## Joule-heating correction to the Black exponent

### Premises and conventions

A metal line of constant cross-section $S$ carries a direct current of density $j>0$. The chuck beneath it is held at the ambient temperature $T_0$, the same for all runs. Each run holds its line at a steady temperature $T$ by self-heating, and runs differ in current density and hence in $T$. The temperature rise is

$$\Delta T = T-T_0 .$$

All temperatures are absolute, and $k$ is the Boltzmann constant. Four premises are used.

1. **Lifetime.** The median failure time obeys Black's law at the temperature of the line,
$$t_f = A\,j^{-n}\exp\!\left(\frac{E}{kT}\right), \tag{1}$$
with $A$, $n$ and the activation energy $E>0$ independent of $j$ and $T$.

2. **Resistivity.** With $\rho_0>0$ the resistivity at $T_0$,
$$\rho(T)=\rho_0\,(1+a\,\Delta T), \tag{2}$$
so the temperature coefficient $a$ is referred to ambient. The resistivity is positive, hence $1+a\,\Delta T>0$.

3. **Heat loss.** The line temperature is uniform, and heat leaves each unit length at the rate $g\,\Delta T$, with a constant $g>0$.

4. **Steady stress.** Current density and line temperature are constant during each run. The heating transient and the change of resistance by damage are left out of the model.

The apparent exponent is the negative slope of the lifetime in a double logarithmic plot at fixed ambient:

$$n_{\rm app} \equiv -\left.\frac{d\ln t_f}{d\ln j}\right|_{T_0}. \tag{3}$$

Inside logarithms, $t_f$ and $j$ are understood as divided by fixed reference values, which drop out of the slope.

A coefficient $a_r$ referred to another temperature $T_r$ must first be converted. From $\rho=\rho_r[1+a_r(T-T_r)]$ and $T=T_0+\Delta T$,

$$\rho=\rho_r\,[1+a_r(T_0-T_r)]\left[1+\frac{a_r\,\Delta T}{1+a_r(T_0-T_r)}\right].$$

Comparison with (2) gives $a=a_r/[1+a_r(T_0-T_r)]$.

### Step 1: temperature rise as a function of current density

The Joule power per unit length is $\rho j^2 S$. In the steady state it equals the heat loss $g\,\Delta T$. With (2) and the abbreviation $b=\rho_0S/g$,

$$\Delta T = b\,j^2\,(1+a\,\Delta T). \tag{4}$$

Collecting the terms in $\Delta T$ gives

$$\Delta T=\frac{b\,j^2}{1-a\,b\,j^2}. \tag{5}$$

For $a>0$ a steady state with positive $\Delta T$ requires $a\,b\,j^2<1$.

### Step 2: logarithmic derivative of the temperature rise

Since both sides of (4) are positive, their logarithms may be taken:

$$\ln\Delta T-\ln(1+a\,\Delta T)=\ln b+2\ln j .$$

Here too the arguments are understood as divided by fixed reference values. Differentiation with respect to $\ln j$, at constant $a$ and $b$, gives

$$\left(\frac{1}{\Delta T}-\frac{a}{1+a\,\Delta T}\right)\frac{d\Delta T}{d\ln j}=2 .$$

The bracket, over a common denominator, is

$$\frac{(1+a\,\Delta T)-a\,\Delta T}{\Delta T\,(1+a\,\Delta T)}=\frac{1}{\Delta T\,(1+a\,\Delta T)} .$$

Therefore

$$\frac{d\Delta T}{d\ln j}=2\,\Delta T\,(1+a\,\Delta T). \tag{6}$$

The factor 2 comes from the square of the current density in the Joule power. The factor $1+a\,\Delta T$ comes from the feedback of temperature on resistivity.

### Step 3: apparent exponent

The logarithm of (1) is

$$\ln t_f=\ln A-n\ln j+\frac{E}{kT}.$$

Along the series of runs $T$ depends on $j$, so the total derivative contains two terms:

$$\frac{d\ln t_f}{d\ln j}=-n-\frac{E}{kT^2}\,\frac{dT}{d\ln j}.$$

At fixed ambient $dT=d\Delta T$. Inserting (6) and reversing the sign according to (3) yields

$$\boxed{\,n_{\rm app}=n+\frac{2E\,\Delta T\,(1+a\,\Delta T)}{kT^2},\qquad T=T_0+\Delta T\,} \tag{7}$$

The correction is positive. The parameter $b$ has dropped out, so neither the thermal conductance nor the cross-section is needed once $\Delta T$ is known.

If the chuck temperature is instead readjusted at every current density so that $T$ stays the same, the second term of the total derivative vanishes and the slope is $-n$. Equal line temperatures across the series, and not merely a steady temperature within each run, remove the correction.

### Step 4: finite current interval

Let two runs at $j_1<j_2$ have line temperatures $T_1$ and $T_2$ and median lifetimes $t_1$ and $t_2$. Equation (1) gives the exponent drawn from these two points:

$$n_{12}\equiv\frac{\ln(t_1/t_2)}{\ln(j_2/j_1)}
=n+\frac{E}{k}\,\frac{1/T_1-1/T_2}{\ln(j_2/j_1)}. \tag{8}$$

Integrating definition (3) from $j_1$ to $j_2$ gives the same quantity as

$$n_{12}=\frac{1}{\ln(j_2/j_1)}\int_{\ln j_1}^{\ln j_2}n_{\rm app}\;d\ln j .$$

The two-point exponent is thus the mean of the local exponent (7) over the logarithm of the current density.

### Consequences for the analysis of a test

**Recovering the intrinsic exponent.** Solved for $n$, equation (7) reads

$$n=n_{\rm app}-\frac{2E\,\Delta T\,(1+a\,\Delta T)}{kT^2}.$$

At fixed $n_{\rm app}$ and fixed temperatures, an error $\delta E$ in the activation energy shifts the inferred exponent by

$$\delta n=-\frac{2\,\Delta T\,(1+a\,\Delta T)}{kT^2}\,\delta E. \tag{9}$$

**Extrapolation in current density.** At one and the same line temperature, equation (1) predicts that a reduction from $j_s$ to $j_u<j_s$ multiplies the lifetime by $(j_s/j_u)^n$. Using $n_{\rm app}$ in place of $n$ overestimates the lifetime by the factor

$$\left(\frac{j_s}{j_u}\right)^{n_{\rm app}-n}>1. \tag{10}$$

**Other quantiles.** Suppose that the failure times are lognormal with a shape parameter $\sigma$ independent of stress. The quantile of cumulative fraction $p$ is then $t_p=t_f\exp(\sigma z_p)$, where $z_p$ is the standard normal quantile. The added term $\sigma z_p$ in $\ln t_p$ does not depend on $j$, so every quantile has the apparent exponent (7).

### Numerical illustration: a self-heated line on a wafer

A model metal line is stressed on a chuck at 350 K. Its resistance under stress, before damage, is 1.45 times its resistance at chuck temperature. The assumed model parameters are $a$ = 0.003 K$^{-1}$, $E$ = 0.85 eV and $n$ = 1.5.

At fixed geometry the resistance ratio equals $1+a\,\Delta T$. Hence $\Delta T$ = (1.45 − 1)/(0.003 K$^{-1}$) = 150 K, and the line temperature is $T$ = 500 K. The correction in (7) is 17.2, so that

$n_{\rm app}$ = 1.5 + 17.2 = 18.7.

The correction exceeds the intrinsic exponent.

Step 3 is illustrated by plotting $n_{\rm app}$ from (7) against $\Delta T$, with the chuck at 350 K, $E$ = 0.85 eV and $n$ = 1.5 held fixed, once for $a$ = 0.003 K$^{-1}$ and once for $a=0$. Both curves start at the intrinsic exponent and rise with self-heating, and the resistivity feedback makes the rise steeper. At the temperature rise of the model line, the apparent exponent is 18.7 with feedback and 13.3 without it.

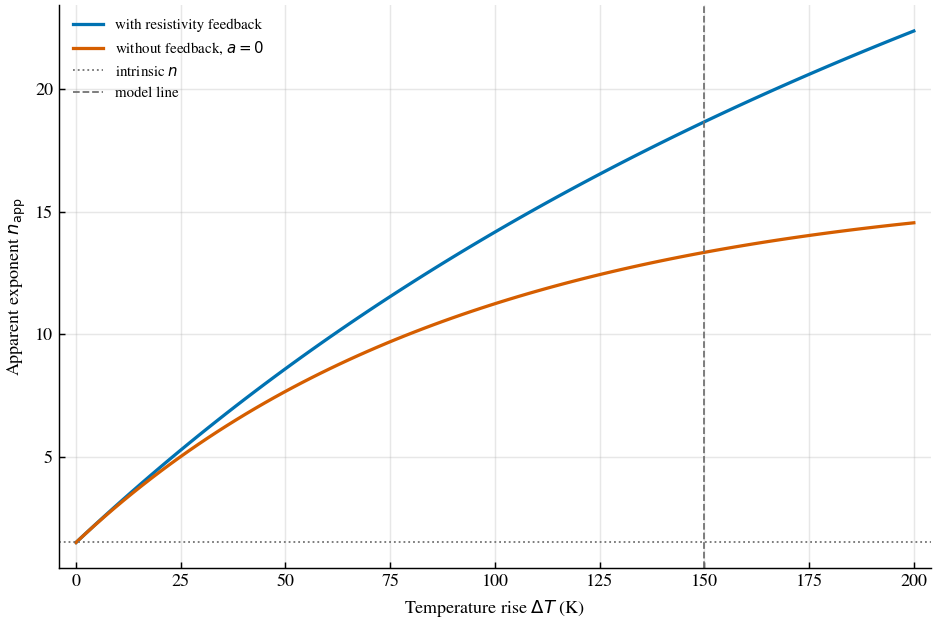

For a comparison with lifetimes taken directly from (1), the current density is divided and multiplied by 1.05 at the same chuck temperature. Equation (4) fixes $b\,j^2=\Delta T/(1+a\,\Delta T)$ = 103 K for the middle run. Scaling this value by the square of the current ratio and inserting it in (5) gives the other two temperature rises.

| Current density relative to middle run | $\Delta T$ (K) | $T$ (K) | Lifetime relative to middle run |
|---|---:|---:|---:|
| 0.952 | 131 | 481 | 2.39 |
| 1 | 150 | 500 | 1 |
| 1.05 | 173 | 523 | 0.385 |

All three runs have more than 100 K of self-heating. The outer two give $n_{12}$ = 18.69 by (8), against the local value $n_{\rm app}$ = 18.66 of the middle run. The relative difference is 0.16 percent and arises from the variation of the local exponent across the interval.

If $E$ is taken too large by 0.05 eV, equation (9) lowers the inferred $n$ by 1.01. If $n_{\rm app}$ is used to extrapolate to half the current density at constant line temperature, equation (10) gives a lifetime too long by a factor of 1.47 × 10⁵. These numbers belong to the model line with the stated parameters.